Cancelling cubic hardening by bias in a symmetric double gap

1. Model and statement

The proof mass of an accelerometer is modelled as a rigid conducting plate of mass m, hung from folded beams midway between two fixed plane electrodes. It translates along the normal to the electrodes without tilting. Its displacement x from the midplane is counted positive toward electrode 1, so that the two gaps are g − x and g + x, with |x| < g. Each electrode faces the plate over an area A. The field in each gap is taken to be uniform and confined to that area, and the gaps have the permittivity ε₀. The plate is grounded, and an ideal source holds both electrodes at the same constant potential V ≥ 0.

The beams together are taken to exert the force −(kx + k₃x³), with k > 0 and k₃ > 0. The positive k₃ makes the suspension hardening: its differential stiffness k + 3k₃x² grows with displacement.

Write the sum of the elastic and electrostatic forces on the plate as −R(x), and call R the net restoring force. Reflection in the midplane exchanges two identical electrodes at the same potential, so R is odd in x:

R(x) = K₁x + K₃x³ + K₅x⁵ + …   (1)

The coefficient K₁ is the net linear stiffness and K₃ is the net cubic stiffness. The pull-in voltage V_PI is defined as the least upper bound of the biases at which the unloaded plate has a stable equilibrium somewhere in |x| < g. This definition counts equilibria away from the centre as well as the central one.

The result to be derived has two parts. The net cubic stiffness vanishes at the bias V_c given by

V_c² = k₃g⁵/(4ε₀A),   (2)

and this bias lies below pull-in, V_c < V_PI, if and only if

k₃g² < 2k.   (3)

Both derivations use the dimensionless quantities

u = x/g,   κ = k₃g²/k,   λ = V²/V₀²,   where V₀² = kg³/(2ε₀A).   (4)

Here κ measures the hardening of the suspension on the scale of the gap, and λ measures the squared bias. In these variables (2) reads λ = κ/2 and (3) reads κ < 2.

The first derivation is static: it finds the force from the field stress and classifies the equilibria. The second is dynamic: it starts from the conservation of energy and finds the bias at which the period of free oscillation is stationary with respect to the squared amplitude.

2. First derivation: field stress and static equilibrium

The force on the plate

The fields in the two gaps have the magnitudes E₁ = V/(g − x) and E₂ = V/(g + x). A conducting surface that borders on a field E is pulled outward by the Maxwell stress ε₀E²/2. The face toward electrode 1 is therefore pulled in the positive direction and the opposite face in the negative direction. The resultant is

F_e = (ε₀AV²/2)[1/(g − x)² − 1/(g + x)²].

Over the common denominator (g² − x²)², the numerator in the bracket is (g + x)² − (g − x)² = 4gx. Hence

F_e = 2ε₀AV²gx/(g² − x²)².   (5)

For V > 0 this force has the sign of x, so it acts against the suspension. The net restoring force is R = kx + k₃x³ − F_e. Dividing by kg and using (4) gives

r(u) = R/(kg) = u + κu³ − λu/(1 − u²)².   (6)

The cubic coefficient

Differentiating the geometric series for 1/(1 − s) gives 1/(1 − s)² = 1 + 2s + 3s² + …, which converges for |s| < 1. With s = u², it converges at every position between the electrodes, and (6) becomes

r(u) = (1 − λ)u + (κ − 2λ)u³ − 3λu⁵ − 4λu⁷ − …   (7)

Restoring the dimensions and comparing with (1),

K₁ = k − 2ε₀AV²/g³,
K₃ = k₃ − 4ε₀AV²/g⁵,   (8)
K₅ = −6ε₀AV²/g⁷.

The net cubic stiffness starts from k₃ at zero bias and falls linearly with V². It has a single zero, at V² = k₃g⁵/(4ε₀A), which is (2). The corresponding value of λ is λ_c = κ/2. Below this bias the cubic term hardens the response, and above it the cubic term softens it.

The equilibria and their stability

To compare V_c with pull-in, all the stable equilibria are needed. An equilibrium is a zero of r. It is stable if the slope dr/du is positive there, since a small displacement then meets a force directed back, and it is unstable if the slope is negative. Equation (6) factors as

r(u) = u[Λ(u²) − λ]/(1 − u²)²,   Λ(s) = (1 + κs)(1 − s)².   (9)

The centre u = 0 is an equilibrium at every bias. Its slope is 1 − λ, so it is stable for V < V₀ and unstable for V > V₀.

The other equilibria come in pairs u = ±√s, where s is a solution of Λ(s) = λ in the interval 0 < s < 1. At such a point the bracket in (9) vanishes, so the slope is obtained by differentiating that bracket alone:

dr/du = 2sΛ′(s)/(1 − s)².

The stability of the pair is thus decided by the sign of Λ′. By the product rule,

Λ′(s) = κ(1 − s)² − 2(1 + κs)(1 − s) = (1 − s)(κ − 2 − 3κs).   (10)

The last factor distinguishes two cases.

Case κ ≤ 2. The factor κ − 2 − 3κs is negative throughout 0 < s < 1, so every equilibrium away from the centre is unstable. The function Λ falls from 1 at s = 0 to 0 at s = 1. For 0 < λ < 1 there is consequently one unstable pair, which moves inward as the bias rises and merges with the centre at λ = 1. For λ > 1 no stable equilibrium remains. Therefore V_PI = V₀, and

V_c²/V_PI² = κ/2   for κ ≤ 2.   (11)

This ratio is less than 1 for κ < 2 and equal to 1 for κ = 2.

Case κ > 2. Now Λ first rises from Λ(0) = 1 and then falls to zero. By (10) its maximum lies at

s* = (κ − 2)/(3κ).

At that point 1 + κs* = (κ + 1)/3 and 1 − s* = 2(κ + 1)/(3κ), so the maximum value is

λ* = Λ(s*) = 4(κ + 1)³/(27κ²).   (12)

When λ passes 1, the centre becomes unstable and a stable pair grows out of it along the rising part of Λ, with 0 < s < s*. The plate can then rest on either side of the midplane without touching an electrode. At λ = λ* this stable pair meets the unstable pair on the falling part of Λ, and for λ > λ* both are gone. Pull-in therefore occurs at V_PI² = λ*V₀², above the bias at which the centre loses stability. Dividing λ_c = κ/2 by (12),

V_c²/V_PI² = 27κ³/[8(κ + 1)³] = [3κ/(2κ + 2)]³   for κ > 2.   (13)

Since 3κ > 2κ + 2 when κ > 2, this ratio exceeds 1. The displaced equilibria raise the pull-in voltage above V₀, but they do not raise it as far as V_c.

Equations (11) and (13) cover every positive κ. They show that V_c < V_PI if and only if κ < 2, which is (3).

The comparison of V_c with V_PI is drawn in the figure, where both squared biases are plotted against κ in units of V₀², so that no other parameter enters. The cancellation line λ_c = κ/2 lies below the pull-in value λ = 1 until the two meet at κ = 2. Beyond that point the displaced equilibria lift pull-in to the value λ* of (12), above the bias at which the centre loses stability, but the cancellation line rises faster and stays above it.

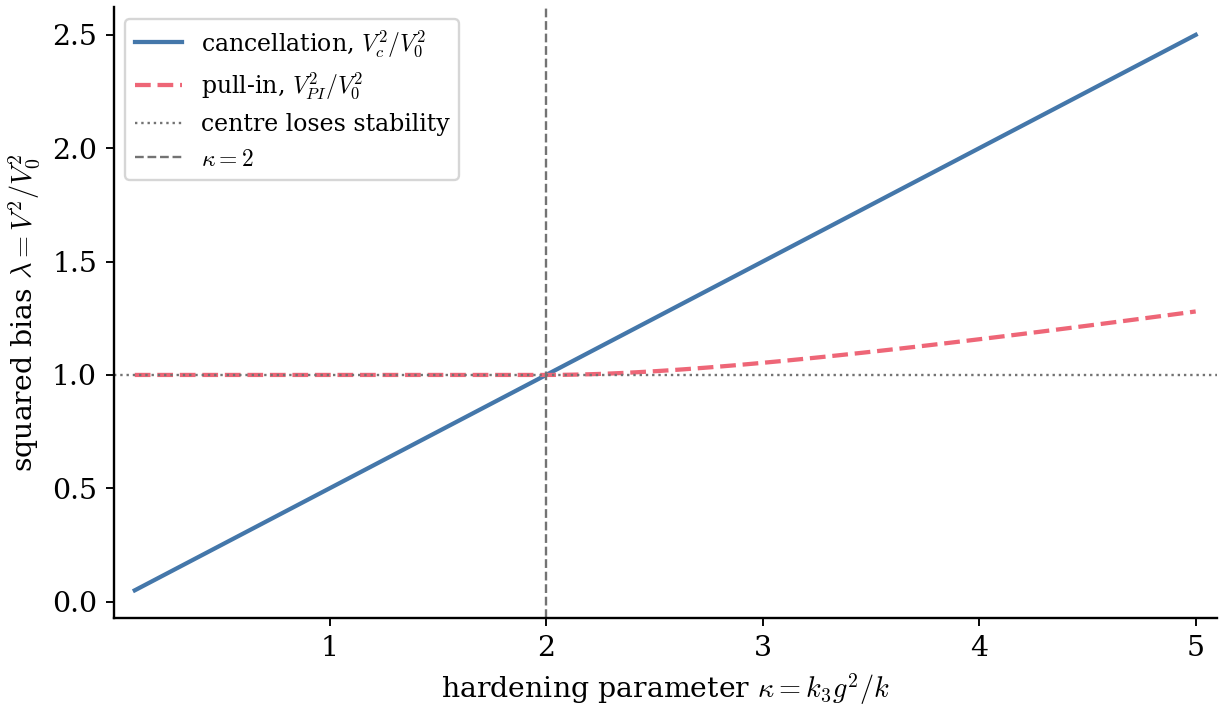

The response to a steady acceleration

Let the frame of the sensor have a constant acceleration γ in the negative x direction. In that frame the plate carries the load mγ in the positive direction, and its equilibrium satisfies R(x) = mγ. For K₁ > 0, the series (1) can be inverted near the centre. Inserting the first approximation x = mγ/K₁ into the cubic term gives

x = mγ/K₁ − K₃(mγ)³/K₁⁴ + O(γ⁵).   (14)

At V = V_c the term in γ³ vanishes, and the departure of the displacement from proportionality begins at fifth order in the acceleration. At this bias (8) gives

K₁ = k − k₃g²/2,   K₅ = −3k₃/(2g²).   (15)

The small-signal sensitivity m/K₁ is then larger than its unbiased value m/k by the factor 1/(1 − κ/2). Equation (15) also gives the meaning of (3): cancelling the cubic term uses up the amount k₃g²/2 of linear stiffness, and the suspension must have more than this amount to give.

3. Second derivation: energy and the period of oscillation

The conserved energy

Let the plate move freely, with no damping and no external load. The two gaps are capacitors in parallel across the source, with the total capacitance

C(x) = ε₀A/(g − x) + ε₀A/(g + x) = (2ε₀A/g)/(1 − u²).

When the plate moves so that C changes by dC, the source delivers the charge V dC and does the work V² dC. The field energy CV²/2 takes up half of this work. The other half, V² dC/2, goes into the kinetic energy of the plate and the elastic energy of the beams. It follows that

(m/2)(dx/dt)² + kx²/2 + k₃x⁴/4 − (V²/2)[C(x) − C(0)]

is constant in time. The term in C(0) has been included to make the potential energy zero at the centre.

Now C(x) − C(0) = (2ε₀A/g)u²/(1 − u²), and (4) gives ε₀AV²/g = λkg²/2. Divide the energy by kg² and introduce the time τ = ω₀t, with ω₀ = √(k/m). The conservation law becomes

(1/2)(du/dτ)² + w(u) = constant,

w(u) = u²/2 + κu⁴/4 − λu²/[2(1 − u²)].   (16)

The period as an integral

Consider an oscillation between the turning points u = −a and u = a, with 0 < a < 1. The constant in (16) is then w(a), and (du/dτ)² = 2[w(a) − w(u)]. Each term of this difference contains the factor a² − u², because

a⁴ − u⁴ = (a² − u²)(a² + u²),

a²/(1 − a²) − u²/(1 − u²) = (a² − u²)/[(1 − a²)(1 − u²)].

Therefore

(du/dτ)² = (a² − u²)G,

G = 1 + κ(a² + u²)/2 − λ/[(1 − a²)(1 − u²)].   (17)

Introduce a phase θ by u = a sin θ. Then du/dτ = a cos θ (dθ/dτ) and a² − u² = a² cos²θ, so that (17) reduces to (dθ/dτ)² = G. With the abbreviation b = a²,

G(θ, b) = 1 + κb(1 + sin²θ)/2 − λ/[(1 − b)(1 − b sin²θ)].   (18)

If G is positive for all θ, the phase advances steadily, and one oscillation corresponds to an advance of 2π. Since G depends on θ through sin²θ, the four quarters of the cycle take equal times. The period is

T(b) = (4/ω₀) ∫ G(θ, b)^(−1/2) dθ,   θ from 0 to π/2.   (19)

As b → 0, G tends to 1 − λ uniformly in θ. For λ < 1, oscillations of sufficiently small amplitude therefore exist, and their angular frequency tends to

ω₁ = 2π/T(0) = ω₀√(1 − λ).   (20)

The bias at which the period is stationary

For λ < 1 and small b, the integrand of (19) is smooth in both variables and may be differentiated under the integral sign. From (18),

∂G/∂b at b = 0 equals (κ/2 − λ)(1 + sin²θ).   (21)

The elastic and electrostatic contributions have the same dependence on the phase, so one value of the bias cancels them at every point of the cycle. The integral of 1 + sin²θ from 0 to π/2 is 3π/4, and thus

dT/db at b = 0 equals −(3π/4ω₀)(κ − 2λ)/(1 − λ)^(3/2),

where 3π/4ω₀ stands for 3π/(4ω₀). Dividing by T(0) = 2π/[ω₀√(1 − λ)] and changing the sign gives the relative slope of the angular frequency ω = 2π/T. Hence

ω/ω₁ = 1 + 3(κ − 2λ)a²/[8(1 − λ)] + O(a⁴).   (22)

At small amplitude the frequency rises with amplitude for λ < κ/2 and falls for λ > κ/2. Its dependence on a² vanishes at λ = κ/2. By (4), that condition is

2ε₀AV²/(kg³) = k₃g²/(2k),   or   V² = k₃g⁵/(4ε₀A).

It remains to identify this condition with the vanishing of K₃. Any restoring force of the form (1) has the potential K₁x²/2 + K₃x⁴/4 + …, and the factoring that led to (17) turns this potential into

G = K₁/k + [K₃g²/(2k)] b(1 + sin²θ) + O(b²).

The derivative (21) is therefore zero when K₃ is zero, and conversely. This identification is algebraic and holds for every λ. Equation (2) has thus been obtained from the energy balance.

The existence of a potential well

In the motion described by (16), the stable equilibria are the local minima of w. To locate them relative to V_c, use the identity u²/(1 − u²) = u² + u⁴ + u⁶/(1 − u²), which puts w in the form

w(u) = (1 − λ)u²/2 + (κ − 2λ)u⁴/4 − λu⁶/[2(1 − u²)].   (23)

This is an identity on the whole interval |u| < 1.

Suppose first that κ < 2. The centre is a strict minimum of w for every λ < 1. The value λ_c = κ/2 lies inside this range, so a well exists at V_c and also at somewhat higher biases. Hence V_c < V_PI.

Suppose next that κ ≥ 2, and take any λ ≥ κ/2. Then 1 − λ ≤ 0 and κ − 2λ ≤ 0, so neither of the first two terms in (23) increases with |u|. The third term decreases strictly with |u|, since u⁶ grows while 1 − u² shrinks. The potential therefore falls monotonically from the centre to each electrode and has no minimum. No stable equilibrium exists at V_c or at any higher bias, so V_PI ≤ V_c.

Together the two cases give V_c < V_PI if and only if κ < 2, which is (3). This argument has not required the positions of the displaced equilibria.

The frequency shift that remains

Let κ < 2 and λ = κ/2. Multiplying the geometric series for the two factors in the last term of (18) gives

1/[(1 − b)(1 − b sin²θ)] = 1 + b(1 + sin²θ) + b²(1 + sin²θ + sin⁴θ) + …

The term linear in b cancels the elastic term of G, which leaves

G = 1 − λ − λb²(1 + sin²θ + sin⁴θ) + O(b³).

The averages of sin²θ and sin⁴θ over a quarter cycle are 1/2 and 3/8, so the bracket averages to 15/8. Expanding G^(−1/2) in (19) then gives T/T(0) = 1 + 15λb²/[16(1 − λ)] + O(b³). With λ = κ/2 and b = a²,

ω/ω₁ = 1 − 15κa⁴/[16(2 − κ)] + O(a⁶)   at V = V_c.   (24)

The remaining shift is a softening of fourth order in the amplitude. Its coefficient grows without bound as κ approaches 2, where the frequency ω₁ = ω₀√(1 − κ/2) tends to zero.

4. A model proof mass

Take a model accelerometer with the assumed parameters m = 5 × 10⁻⁹ kg, k = 2 N/m, k₃ = 2 × 10¹¹ N/m³, A = 0.1 mm² and g = 2 µm. Then κ = 0.400, and condition (3) is met. Equation (2) gives V_c = 1.34 V, while pull-in occurs at V_PI = V₀ = 3.01 V.

Raising the bias from zero to V_c lowers the net linear stiffness to 1.60 N/m. The small-amplitude frequency ω₁/(2π) falls from 3.18 kHz to 2.85 kHz, and the sensitivity rises from 2.500 nm to 3.125 nm per m/s² of acceleration.

The following values are the relative frequency shifts ω/ω₁ − 1, in parts per million, found by numerical integration of (19). Each is referred to the ω₁ of its own bias. The figures in parentheses are the leading terms, from (22) at V = 0 and V = √2 V_c, and from (24) at V = V_c.

Amplitude a = 0.05
V = 0:  374.9 (375.0)
V = V_c:  -1.47 (-1.46)
V = √2 V_c:  -629.1 (-625.0)

Amplitude a = 0.1
V = 0:  1498.7 (1500.0)
V = V_c:  -23.71 (-23.44)
V = √2 V_c:  -2567.1 (-2500.0)

Doubling the amplitude multiplies the shift by 4.00 at zero bias and by 16.1 at V_c. These factors are close to the values 4 and 16 of a quadratic and a quartic law. At √2 V_c the shift has the opposite sign to that of the unbiased suspension.

The area A does not appear in (3), because V_c and V_PI both scale as A^(−1/2). For a given suspension the condition is a bound on the gap, g < √(2k/k₃), which for this model is 4.47 µm. With an assumed gap of 6 µm and the other parameters unchanged, κ = 3.60. The centre then loses stability at 15.6 V, and by (12) the displaced equilibria disappear at 16.5 V. The cancelling bias, 21.0 V, lies above both.

5. What each route assumes

Premises common to both

The plate has one degree of freedom, a translation normal to the electrodes. The suspension obeys the law kx + k₃x³ with constant positive coefficients. Equation (2) uses this law through third order at x = 0, whereas the comparison with pull-in uses it over the whole range |x| < g, because that comparison has to account for equilibria away from the centre.

The two sides have equal areas, equal rest gaps and equal biases, and the suspension is relaxed at the midplane. This symmetry makes the centre an equilibrium at every bias and removes the even powers from (1). The fields are electrostatic at each position of the plate, uniform, and confined to the area A. The potentials of the electrodes stay fixed as the plate moves. Pull-in refers to the unloaded plate, and the acceleration in (14) is a small load applied about that state.

Premises of the first route

The static route takes the force from the Maxwell stress on the two faces of the plate. It needs the field at the conducting surfaces and makes no use of the work done by the source. It defines cancellation as the vanishing of a Taylor coefficient of the force, and it judges stability by the sign of the slope of that force.

No equation of motion enters. The mass appears in the load mγ but not in (2) or (3), and a damping force that vanishes at rest leaves every step unchanged. In return for solving for all the equilibria, this route gives the pull-in voltage itself for each κ, through (11) and (13).

Premises of the second route

The dynamic route takes the electrical input in the form of the capacitance C(x). It assumes that the source exchanges charge with the electrodes without loss, that the mass is constant, and that the motion is free and undamped, so that (16) is conserved. The period (19) requires G > 0 over the cycle. The expansions (22) and (24) require in addition λ < 1, and they are statements about the limit of small amplitude.

This route defines cancellation by the vanishing of the first-order dependence of G, and hence of the period, on the squared amplitude. It judges stability by the existence of a minimum of the potential. It decides whether V_c lies below pull-in without computing V_PI for κ > 2, and it gives the amplitude dependence of the frequency on either side of V_c and at V_c itself.

The two sets of premises describe the same force. Differentiating (16) gives

dw/du = u + κu³ − λu/(1 − u²)²,

which is the function r(u) that (6) obtained from the field stress. A zero of r with positive slope is therefore a minimum of w, and the bias V_c that removes the cubic term from the static response (14) also removes the term in a² from the frequency (22).